The thick-barrier assumption in exchange coupling through a tunnel barrier

1. Model and conventions

Two identical, semi-infinite free-electron ferromagnets are separated by a rectangular barrier of thickness d, whose top U lies above the Fermi energy E_F. The electrons are independent, have the free-electron mass m in all three layers, and conserve their spin and their wavevector along the interfaces. Temperature and bias are zero. The majority and minority Fermi wavevectors are p > q > 0, and the decay constant in the barrier at the Fermi energy is k = √[2m(U − E_F)]/ħ.

The coupling is Δ = E_P − E_AP, where E_P and E_AP are the grand potentials per unit area for parallel and antiparallel magnetizations. Positive Δ favours antiparallel alignment.

A state whose motion normal to the layers has energy ε decays in the barrier with κ = √[2m(U − ε)]/ħ. Its majority and minority wavevectors in the metal, α and β, obey

α² + κ² = p² + k²,  β² + κ² = q² + k².  (1)

Occupied states have κ ≥ k. Below the minority band bottom we take β = i|β|.

2. The coupling at any thickness

Match exp(−κx) + r exp(κx) in the barrier to a wave proportional to exp(iαx) in the metal, with value and slope continuous at x = 0. The reflection amplitude is

r_α = (κ + iα)/(κ − iα),

and r_β has β in place of α. A round trip between the left and right interfaces multiplies a wave by r_L r_R z, where z = exp(−2κd). By Lloyd's formula, the multiple-scattering form of the Friedel sum rule, these round trips change the number of states below a given energy, for one spin and one transverse wavevector, by

δN = −(1/π) Im ln(1 − r_L r_R z).

The grand potential changes by minus the integral of δN over energy up to E_F. Parallel alignment pairs α with α and β with β, whereas antiparallel alignment pairs α with β twice. The difference therefore has the energy integrand L/π, with

L = Im[ln(1 − r_α² z) + ln(1 − r_β² z) − 2 ln(1 − r_α r_β z)].  (2)

Predict: the occupied states that decay most slowly have ε = E_F. What weight do they receive in the sum over transverse motion?

Their weight is zero. Transverse motion supplies m/(2πħ²) states per unit area and energy, and the transverse energy can range from zero to E_F − ε. The weight is thus m(E_F − ε)/(2πħ²). With E_F − ε = ħ²(κ² − k²)/(2m) and |dε| = ħ²κ dκ/m,

Δ = [ħ²/(4π²m)] ∫ κ(κ² − k²) L dκ.  (3)

The integral runs from k to √(k² + p²), the majority band bottom. Beyond that point both amplitudes are real and smaller than one in magnitude, so L vanishes.

3. Where the thick barrier enters

The assumption is used twice. First, since z ≤ exp(−2kd), we expand the logarithms and keep one round trip: L ≈ Gz, with G = −Im(r_α − r_β)². The difference of the amplitudes is

r_α − r_β = 2iκ(α − β)/[(κ − iα)(κ − iβ)].

For real β, squaring and using (1) gives

G(κ) = 8κ³(κ² − αβ)(α − β)²(α + β)/[(k² + p²)²(k² + q²)²].  (4)

Second, put κ = k + s, so that z = exp(−2kd) exp(−2sd) and

κ(κ² − k²) = 2k²s [1 + 3s/(2k) + s²/(2k²)].

For large d the exponential confines s to small values. We replace the square bracket by 1, freeze G at G(k), and extend the integral to infinity. Since ∫ s exp(−2sd) ds = 1/(4d²), the result is

Δ₀ = 2(U − E_F) k³(k² − pq)(p − q)²(p + q) exp(−2kd)/[π²d²(k² + p²)²(k² + q²)²].  (5)

This thick-barrier coupling favours antiparallel alignment for k² > pq and parallel alignment for k² < pq.

Predict: which of the two steps produces the first correction at large d?

The second does. Another round trip costs a further factor exp(−2kd). Freezing the integrand costs a power of 1/d, because the mean of s under the weight s exp(−2sd) is 1/d.

4. The first correction

Keep the terms linear in s, both in the square bracket and in G. They multiply the integrand by 1 + s[3/(2k) + G′(k)/G(k)], where the prime means d/dκ at fixed k, p and q. Integration replaces s by its mean, giving

Δ₁ = Δ₀ [1 + c/(kd)],  c = 3/2 + kG′(k)/G(k).  (6)

By Watson's lemma, the remaining relative error is of order 1/d² as d grows at fixed k, p and q, provided k² ≠ pq.

Predict: which factor in (4) can make c arbitrarily large as the barrier height is varied at fixed p and q?

The factor κ² − αβ can, because it passes through zero while its slope does not. From (1), α′ = −κ/α and β′ = −κ/β. The denominator of (4) is constant, and the other factors have these logarithmic derivatives at κ = k:

κ³ gives 3/k.
(α − β)² gives 2k/(pq).
α + β gives −k/(pq).
κ² − αβ gives k(p + q)²/[pq(k² − pq)].

Adding them in (6) yields

c = 9/2 + k²/(pq) + k²(p + q)²/[pq(k² − pq)].  (7)

The pole in c cancels the zero in Δ₀, so Δ₁ stays finite at k² = pq. Apart from a positive factor, Δ₁ equals

(k² − pq){1 + [9/2 + k²/(pq)]/(kd)} + k(p + q)²/(pqd).

Predict: does the sign reversal move to a higher or a lower barrier?

It moves to a lower one. States just below the Fermi energy, where β is real, have larger κ and smaller αβ, so they lean towards antiparallel alignment. Setting the last expression to zero gives, to first order in 1/d,

k² = pq − (p + q)²/[d√(pq)].  (8)

There is also a lower bound on c. With u = k²/(pq), equation (7) rearranges to

c = 27/2 + [(u − 3)² + u(p − q)²/(pq)]/(u − 1).

Hence c > 27/2 whenever k² > pq.

5. Size for Co/Al₂O₃/Co

Represent the junction by this model with an oxide thickness d = 0.8 nm. Take the assumed parameters p = 11 nm⁻¹, q = 4 nm⁻¹ and U − E_F = 2 eV. The numbers below belong to this model junction. It has k = 7.25 nm⁻¹, kd = 5.80 and exp(−2kd) = 9.2 × 10⁻⁶.

Predict: with so small an exponential, is (5) accurate to within a tenth?

It is not. Dropping the repeated round trips changes the numerical value of (3) by a fraction of just 2.6 × 10⁻⁶. But k² = 52.5 nm⁻² and pq = 44 nm⁻² give c = 37.3, of which the last term in (7) supplies 31.6. The first correction is therefore

c/(kd) = 6.43

times the leading term. It would fall to a tenth of that term at d = 51 nm. Numerical integration of (3), with the full logarithms, gives Δ/Δ₀ = 8.68, compared with Δ₁/Δ₀ = 7.43.

By the bound on c, at the given thickness any choice of wavevectors with k² > pq has a first correction larger than the leading term if kd < 27/2, that is, if U − E_F < 10.8 eV.

The following table varies the assumed barrier height at fixed p, q and d. Couplings are in J/m².

U − E_F (eV) | Δ₀ from (5) | Δ₁ from (6) | Δ from (3)
1 | −6.34 × 10⁻⁷ | −2.53 × 10⁻⁷ | 1.88 × 10⁻⁶
1.5 | −3.54 × 10⁻⁸ | 2.33 × 10⁻⁷ | 4.97 × 10⁻⁷
2 | 1.58 × 10⁻⁸ | 1.17 × 10⁻⁷ | 1.37 × 10⁻⁷
3 | 5.17 × 10⁻⁹ | 1.82 × 10⁻⁸ | 1.27 × 10⁻⁸

At 1.5 eV the leading term predicts parallel alignment, and the first correction restores the antiparallel sign of the full integral. At 1 eV both approximations have the wrong sign.

The approximations Δ₀ and Δ₁ are compared below with the full integral Δ as the barrier height varies at p = 11 nm⁻¹, q = 4 nm⁻¹ and d = 0.8 nm, each multiplied by exp(2kd) to remove the common exponential. The full coupling favours antiparallel alignment over the whole range shown, whereas Δ₀ changes sign at U − E_F = 1.68 eV, where k² = pq, and Δ₁ does so at a lower barrier. The curve for Δ₁ crosses the full result a little above 2 eV and then overshoots it, so their closeness there does not extend to other barrier heights.

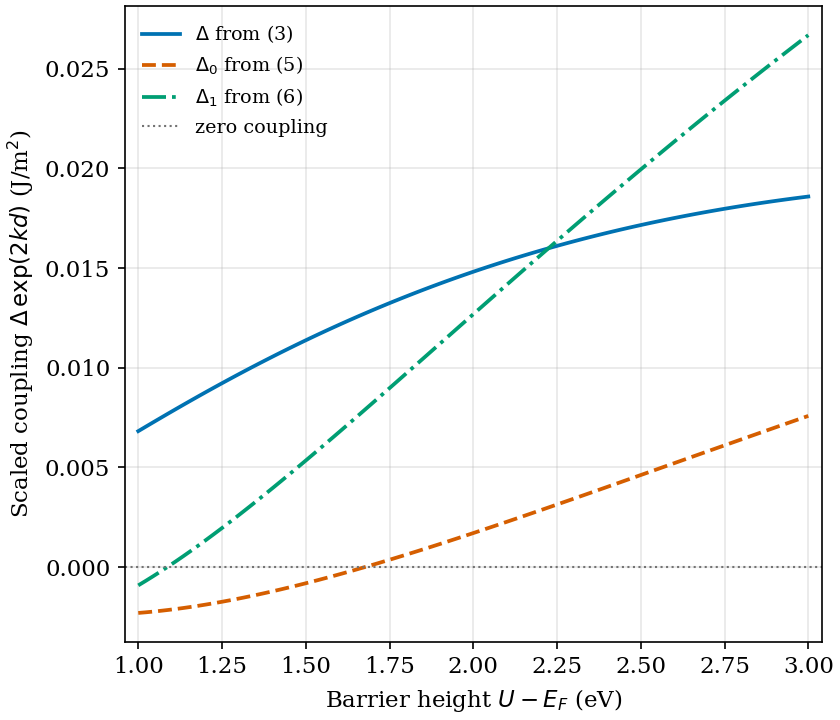

Predict: what limits the Taylor expansion of G on which (6) rests?

The minority band bottom does. There β has a square-root branch point, at s_b = √(k² + q²) − k, and the Taylor series cannot converge beyond it. The fraction of the weight s exp(−2sd) lying past s_b is (1 + 2s_b d) exp(−2s_b d). The Taylor expansion behind (6) thus requires s_b d ≫ 1, and a small first correction requires kd ≫ |c|. The model junction with U − E_F = 2 eV has s_b d = 0.82, which puts a fraction 0.51 of the weight past the branch point. It meets neither condition, so its coupling has to be evaluated from (3).